Program-and-verify rounds for a block: the two-cell model

Two memory cells programmed in parallel are the smallest block in which one cell can wait for another. The mean number of rounds then has a closed form, and the same counting gives the result for a block of any size.

== Model and conventions ==

The model system is a block of four-level Ge₂Sb₂Te₅ cells. Each cell has one of four target levels, and each level has its own resistance window. One round consists of one programming attempt on every unfinished cell, followed by a read that tells without error which cells are in their windows. A cell that passes is finished: it receives no further pulses and stays in its window.

Premises:
• Every cell starts unfinished, and the first round has number 1.
• An attempt succeeds with probability p, where 0 < p < 1. This p is the same for all four levels and all rounds, so the stored data pattern drops out.
• Attempts are independent, both between cells and between rounds.

Write q = 1 − p for the probability of failure, and Rₙ for the mean number of rounds until all n cells are finished. For the numbers, p = 0.6 is an assumed value, which gives q = 0.4. The numerical results therefore belong to this model and are not measured properties of the material.

== One cell ==

The first round takes place in any case. With probability q the cell fails and the situation starts afresh:

R₁ = 1 + q R₁, so R₁ = 1/(1 − q) = 1/p.

With the assumed p this is 1.67 rounds.

== Two cells, solved exactly ==

The state of the block is the number of unfinished cells: 2, 1 or 0. From state 2, one round leads to

• state 2 with probability q² (both fail),
• state 1 with probability 2pq (one succeeds),
• state 0 with probability p² (both succeed).

The mean R₂ is finite, because the later of two finishing times is at most their sum, whose mean is 2/p. Conditioning on the first round gives

R₂ = 1 + q² R₂ + 2pq R₁.

Since R₁ = 1/p, the last term is 2q. Hence

R₂ = (1 + 2q)/(1 − q²).

The two parts of the numerator have a direct meaning. The block spends on average 1/(1 − q²) rounds with two unfinished cells and 2q/(1 − q²) rounds with one. For the assumed p these are 1.19 and 0.952 rounds, together

R₂ = 2.14 rounds.

The cost of waiting for the slower cell is the difference from the single-cell mean:

R₂ − R₁ = (1 + 2q)/(1 − q²) − (1 + q)/(1 − q²) = q/(1 − q²).

This is positive for every q between 0 and 1, and equals 0.476 rounds here. Each cell on its own still has the mean 1/p. The block takes longer because it ends with the later of the two finishing times.

== The general statement ==

Let M be the round in which the last of n cells finishes. A given cell is still unfinished after k rounds with probability qᵏ. By independence, all n cells are finished after k rounds with probability (1 − qᵏ)ⁿ.

The whole number M equals the number of integers k ≥ 0 with k < M. Taking the mean of this count gives

Rₙ = Σ P(M > k) = Σ [1 − (1 − qᵏ)ⁿ], summed over k = 0, 1, 2, …

For n = 1 the terms are qᵏ, and the sum is 1/(1 − q) = 1/p. For n = 2 the terms are 2qᵏ − q²ᵏ, where the last exponent is 2k. Two geometric series then give

R₂ = 2/(1 − q) − 1/(1 − q²) = (1 + 2q)/(1 − q²),

which is the result of the two-cell model. For the assumed p the first four terms are 1, 0.640, 0.294 and 0.124. They are the probabilities that the pair is still unfinished after 0, 1, 2 and 3 rounds.

== Where the logarithm comes from ==

Set λ = −ln q = −ln(1 − p), so that qᵏ = exp(−λk). The function

f(x) = 1 − (1 − exp(−λx))ⁿ

decreases for x ≥ 0 and starts at f(0) = 1. The sum of f(k) over k ≥ 0 therefore lies between the integral of f from 0 to ∞ and that integral plus 1.

Substituting u = 1 − exp(−λx) turns the integral into

(1/λ) ∫₀¹ (1 − uⁿ)/(1 − u) du = (1/λ)(1 + 1/2 + … + 1/n) = Hₙ/λ,

because (1 − uⁿ)/(1 − u) = 1 + u + … + uⁿ⁻¹. Thus

Hₙ/λ < Rₙ < 1 + Hₙ/λ.

Comparing the sum Hₙ with the integral of 1/x gives ln n < Hₙ ≤ 1 + ln n. It follows that

0 < Rₙ − ln(n)/λ < 1 + 1/λ.

The upper limit does not depend on n. At fixed p, the ratio of Rₙ to ln(n)/(−ln(1 − p)) therefore tends to 1 as n grows. The logarithm gives the growth of the mean, and a bounded offset remains.

The logarithmic term also has a meaning of its own. The mean number of unfinished cells after k rounds is n qᵏ. Extended to real k, this expression falls to 1 at k = ln(n)/λ.

== Two cells against a full block ==

Now take n = 256 with the same assumed p. Since 1 − (1 − y)ⁿ ≤ ny for 0 ≤ y ≤ 1, the terms after k = K add at most n qᴷ⁺¹/p to the sum. With K = 40 this bound is 2.1 × 10⁻¹⁴ rounds. The sum gives

Rₙ = 7.18 rounds.

Mean rounds, n = 2
• exact mean: 2.14
• lower and upper bound: 1.64 and 2.64
• logarithmic term alone: 0.756
• exact mean minus logarithmic term: 1.39

Mean rounds, n = 256
• exact mean: 7.18
• lower and upper bound: 6.68 and 7.68
• logarithmic term alone: 6.05
• exact mean minus logarithmic term: 1.13

For two cells the logarithmic term is less than one round, although every block needs at least one. It cannot stand in for the mean there. For the full block it is still more than one round too low. Both offsets lie below the common limit 1 + 1/λ = 2.09. The ratio of exact mean to logarithmic term falls from 2.83 for the pair to 1.19 for the full block.

The exact mean Rₙ is compared with its two bounds and with the logarithmic term ln(n)/λ, for blocks of 1 to 256 cells at p = 0.6; the curves continue the formulas between whole n. The exact mean stays between the bounds, and for large blocks it rises almost parallel to the logarithmic term, with an offset that remains.

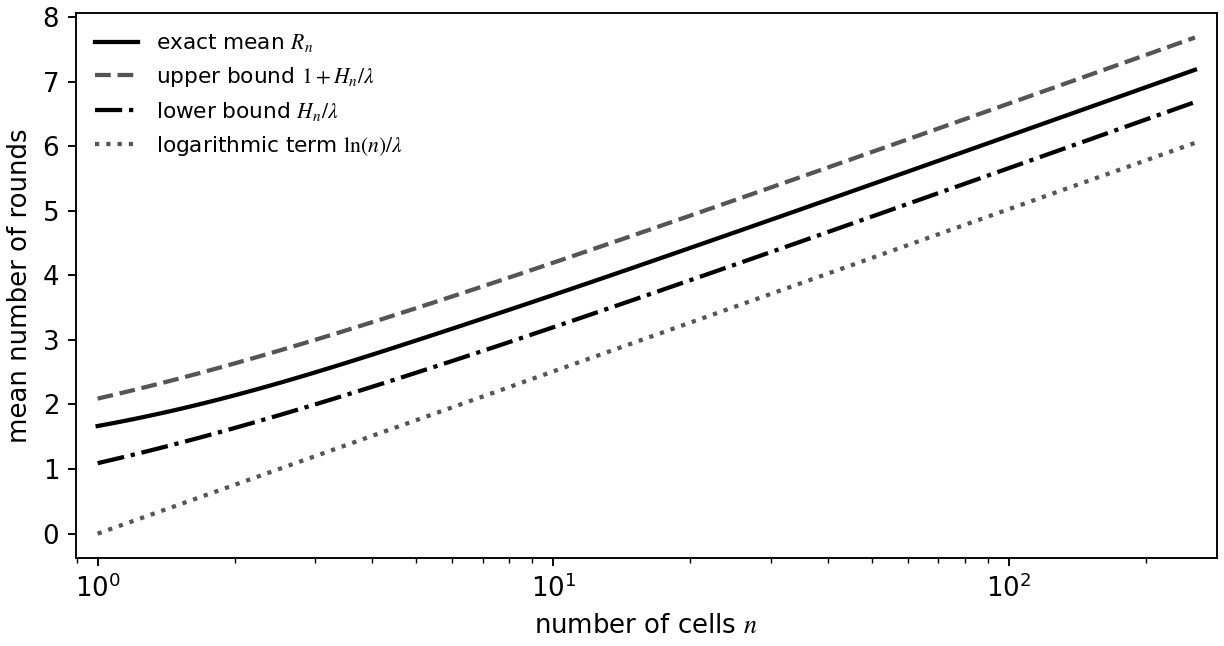

== What parallel programming saves ==

Suppose the same cells are programmed one after another, with one attempt per round. The means add, and the total is n/p rounds. For two cells this is 3.33 rounds, against 2.14 in parallel. For n = 256 it is 427 rounds, against 7.18.

The mean number of attempts is n/p in both schemes, since each cell is attempted until it succeeds. The two-cell model shows this directly. Two attempts are made in each round with two unfinished cells, and one in each round with one:

2 · 1/(1 − q²) + 1 · 2q/(1 − q²) = 2(1 + q)/(1 − q²) = 2/p.

Parallel programming thus leaves the mean number of attempts unchanged and packs them into fewer rounds. 